\section*{Band-to-band hot-electron programming of a p-channel DINOR cell}

\subsection*{Question}

A p-channel DINOR cell has an n-well at 0 V and a p$^+$ drain at $V_D=-5\ \mathrm{V}$. At the start of programming its floating gate is at $V_{FG}=1.5\ \mathrm{V}$. The tunnel oxide over the drain is $t_{ox}=10\ \mathrm{nm}$ thick. Electrons made by band-to-band tunnelling at the drain surface are heated on their way to the well and injected into the floating gate.

I use a model cell with these assumed parameters:

\begin{itemize}
\item semiconductor-to-oxide permittivity ratio $r=\varepsilon_s/\varepsilon_{ox}=3$;
\item flat-band voltage between floating gate and drain $V_{FB}=-1\ \mathrm{V}$, and drain band bending held at $\psi_s=1.2\ \mathrm{V}$;
\item band gap $E_g=1.12\ \mathrm{eV}$ and tunnelling mass $m=0.2\,m_e$, where $m_e$ is the free-electron mass;
\item tunnelling prefactor $A=0.1\ \mathrm{nA\,cm/V}$ for the whole overlap area;
\item lateral field $E_{lat}=0.5\ \mathrm{MV/cm}$, electron mean free path $\lambda_e=10\ \mathrm{nm}$ and oxide barrier for electrons $\phi_e=3.1\ \mathrm{eV}$;
\item total floating-gate capacitance $C_T=1\ \mathrm{fF}$.
\end{itemize}

What are the band-to-band current $I_{BB}$ and the injected current $I_G$ at the start? How long does it take for $V_{FG}$ to fall by $\Delta V=1\ \mathrm{V}$ with the other terminals held fixed?

\subsection*{Answer}

Let $q>0$ be the elementary charge. Currents are magnitudes, and the surface field $E_s$ is positive when it points from the oxide into the drain. The floating gate is positive relative to the drain, so the drain bands bend down towards the oxide. Tunnelling leaves a hole, which goes to the drain contact, and an electron at the surface, which goes towards the n-well.

\textbf{1. Surface field.} The gate-to-drain voltage, less the flat-band voltage, divides between the oxide and the drain:
\begin{equation}
V_{FG}-V_D-V_{FB}=E_{ox}t_{ox}+\psi_s .
\end{equation}
Without charge at the interface, $\varepsilon_{ox}E_{ox}=\varepsilon_sE_s$, so $E_{ox}=rE_s$ and
\begin{equation}
E_s=\frac{V_{FG}-V_D-V_{FB}-\psi_s}{r\,t_{ox}} .
\end{equation}
With the starting voltages,
\begin{equation}
E_{s0}=\frac{[1.5-(-5)-(-1)-1.2]\ \mathrm{V}}{3\times 10\ \mathrm{nm}}
=0.210\ \mathrm{V/nm}=2.10\ \mathrm{MV/cm}.
\end{equation}

\textbf{2. Tunnelling probability.} Since $q\psi_s>E_g$, the valence band inside the drain overlaps in energy with the conduction band at the surface. Take the field along the tunnelling path as uniform and equal to $E_s$, and take zero momentum parallel to the surface. Let $\epsilon$ be the electron's energy above the local valence-band edge. Along the path it grows from 0 to $E_g$, with $d\epsilon=qE_s\,dx$.

In the gap the wave decays at a rate $\kappa$, for which I use the symmetric two-band relation
\begin{equation}
\frac{\hbar^2\kappa^2}{2m}=\frac{\epsilon(E_g-\epsilon)}{E_g}.
\end{equation}
Near either band edge the right side becomes the energy distance from that edge, so $m$ is the effective mass there. The WKB probability is
\begin{equation}
T=\exp\!\left(-2\int\kappa\,dx\right)
=\exp\!\left[-\frac{2}{qE_s\hbar}\sqrt{\frac{2m}{E_g}}\int_0^{E_g}\!\sqrt{\epsilon(E_g-\epsilon)}\,d\epsilon\right].
\end{equation}
The integral is half the area of a circle of diameter $E_g$, which is $\pi E_g^2/8$. Hence
\begin{equation}
T=e^{-B/E_s},\qquad B=\frac{\pi\sqrt{m}\,E_g^{3/2}}{2\sqrt2\,q\hbar}.
\end{equation}
For the assumed mass and gap,
\begin{equation}
B=\frac{\pi\sqrt{0.2\,m_e}\,(1.12\ \mathrm{eV})^{3/2}}{2\sqrt2\,q\hbar}=21.3\ \mathrm{MV/cm}.
\end{equation}

\textbf{3. Band-to-band current.} In a uniform field the crystal momentum of a valence electron changes at the rate $\hbar|dk/dt|=qE_s$. If $G$ is the reciprocal-lattice period along the field, the electron crosses it in a time $\hbar G/(qE_s)$ and meets the gap once per crossing. Let $N_v$ electrons make such attempts, with $N_v$ independent of $E_s$. Then
\begin{equation}
I_{BB}=qN_v\,\frac{qE_s}{\hbar G}\,T=A\,E_s\,e^{-B/E_s},\qquad A=\frac{q^2N_v}{\hbar G}.
\end{equation}
The assumed value of $A$ stands in for $N_v$ and $G$. At the start,
\begin{equation}
I_{BB,0}=(0.1\ \mathrm{nA\,cm/V})(2.10\ \mathrm{MV/cm})\,e^{-10.16}
=8.15\ \mathrm{nA}.
\end{equation}

\textbf{4. Hot-electron injection.} An electron that starts at rest in the uniform field $E_{lat}$ gains the barrier energy over the distance
\begin{equation}
d=\frac{\phi_e}{qE_{lat}}=\frac{3.1\ \mathrm{V}}{0.5\ \mathrm{MV/cm}}=62\ \mathrm{nm}.
\end{equation}
The potential drop suffices for this. The neutral well lies above the neutral drain in potential by $|V_D|$ plus a positive built-in voltage, and the electron starts at most $\psi_s$ above the neutral drain. It therefore has more than $|V_D|-\psi_s=3.80\ \mathrm{V}$ available, which exceeds $\phi_e/q$.

If $n(s)$ electrons are still free of collisions after a distance $s$, then $dn/ds=-n/\lambda_e$. I count an electron as lost once it collides, and as injected if it reaches the energy $\phi_e$ without a collision. The injected fraction is then
\begin{equation}
P=e^{-d/\lambda_e}=\exp\!\left(-\frac{\phi_e}{q\lambda_eE_{lat}}\right)=0.203\,\% .
\end{equation}
With one electron per tunnelling event and no further multiplication,
\begin{equation}
I_G=P\,A\,E_s\,e^{-B/E_s},
\qquad I_{G,0}=16.5\ \mathrm{pA}.
\end{equation}

\textbf{5. Programming time.} The injected electrons lower the floating-gate potential, with $C_T\,dV_{FG}/dt=-I_G$. Holding $\psi_s$, $E_{lat}$ and the terminal voltages fixed, the field formula gives $dV_{FG}=r\,t_{ox}\,dE_s$, so
\begin{equation}
\frac{dE_s}{dt}=-\frac{PA}{C_T\,r\,t_{ox}}\,E_s\,e^{-B/E_s}.
\end{equation}
Put $u=B/E_s$, for which $dE_s/E_s=-du/u$. The time to go from $E_{s0}$ to $E_{s1}$ is
\begin{equation}
t=\frac{C_T\,r\,t_{ox}}{PA}\int_{B/E_{s0}}^{B/E_{s1}}\frac{e^u}{u}\,du
=\frac{C_T\,r\,t_{ox}}{PA}\left[\mathrm{Ei}\!\left(\frac{B}{E_{s1}}\right)-\mathrm{Ei}\!\left(\frac{B}{E_{s0}}\right)\right],
\end{equation}
where $\mathrm{Ei}$ is the exponential integral, with $\mathrm{Ei}'(u)=e^u/u$ for $u>0$.

After the fall $\Delta V$ the field is
\begin{equation}
E_{s1}=E_{s0}-\frac{\Delta V}{r\,t_{ox}}=1.77\ \mathrm{MV/cm}.
\end{equation}
The factor in front of the bracket is $14.8\ \mathrm{ns}$, so
\begin{equation}
t=(14.8\ \mathrm{ns})\left[\mathrm{Ei}(12.073)-\mathrm{Ei}(10.157)\right]=194\ \mathrm{\mu s}.
\end{equation}

At the constant starting current the same fall would take $C_T\Delta V/I_{G,0}=60.4\ \mathrm{\mu s}$. The actual time is longer because the stored electrons lower $E_s$, and both $E_s$ and $e^{-B/E_s}$ decrease with it. At the end of the interval the injected current is $2.05\ \mathrm{pA}$.

The two curves leave the origin with the same slope, and the one for the decreasing current then bends upwards. They show the time needed for a fall $\Delta V$, with the injected current following $E_s$ and with it held at $I_{G,0}$. The start is at $V_{FG}=1.5\ \mathrm{V}$, with $V_D=-5\ \mathrm{V}$, $t_{ox}=10\ \mathrm{nm}$ and the other parameters of the model cell held fixed.

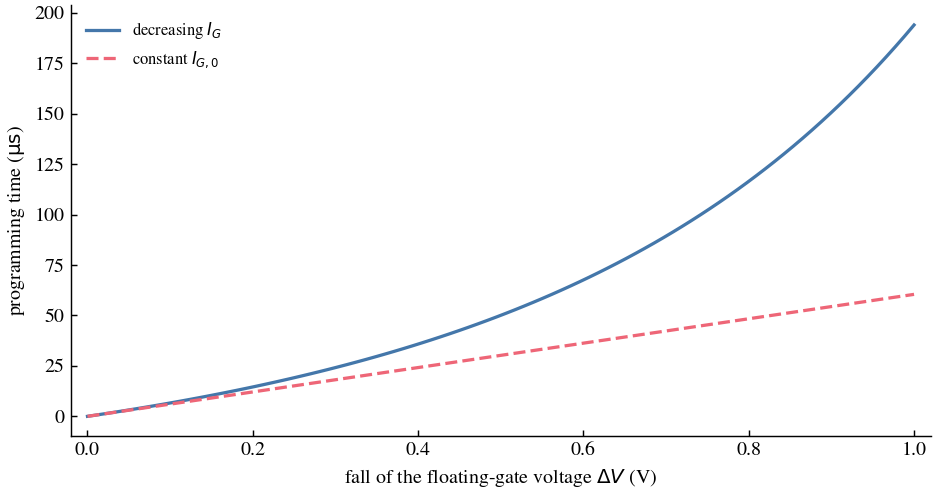

\textbf{Result for the model cell:} $I_{BB,0}=8.15\ \mathrm{nA}$, $I_{G,0}=16.5\ \mathrm{pA}$, and $t=194\ \mathrm{\mu s}$ for a floating-gate fall of $1\ \mathrm{V}$.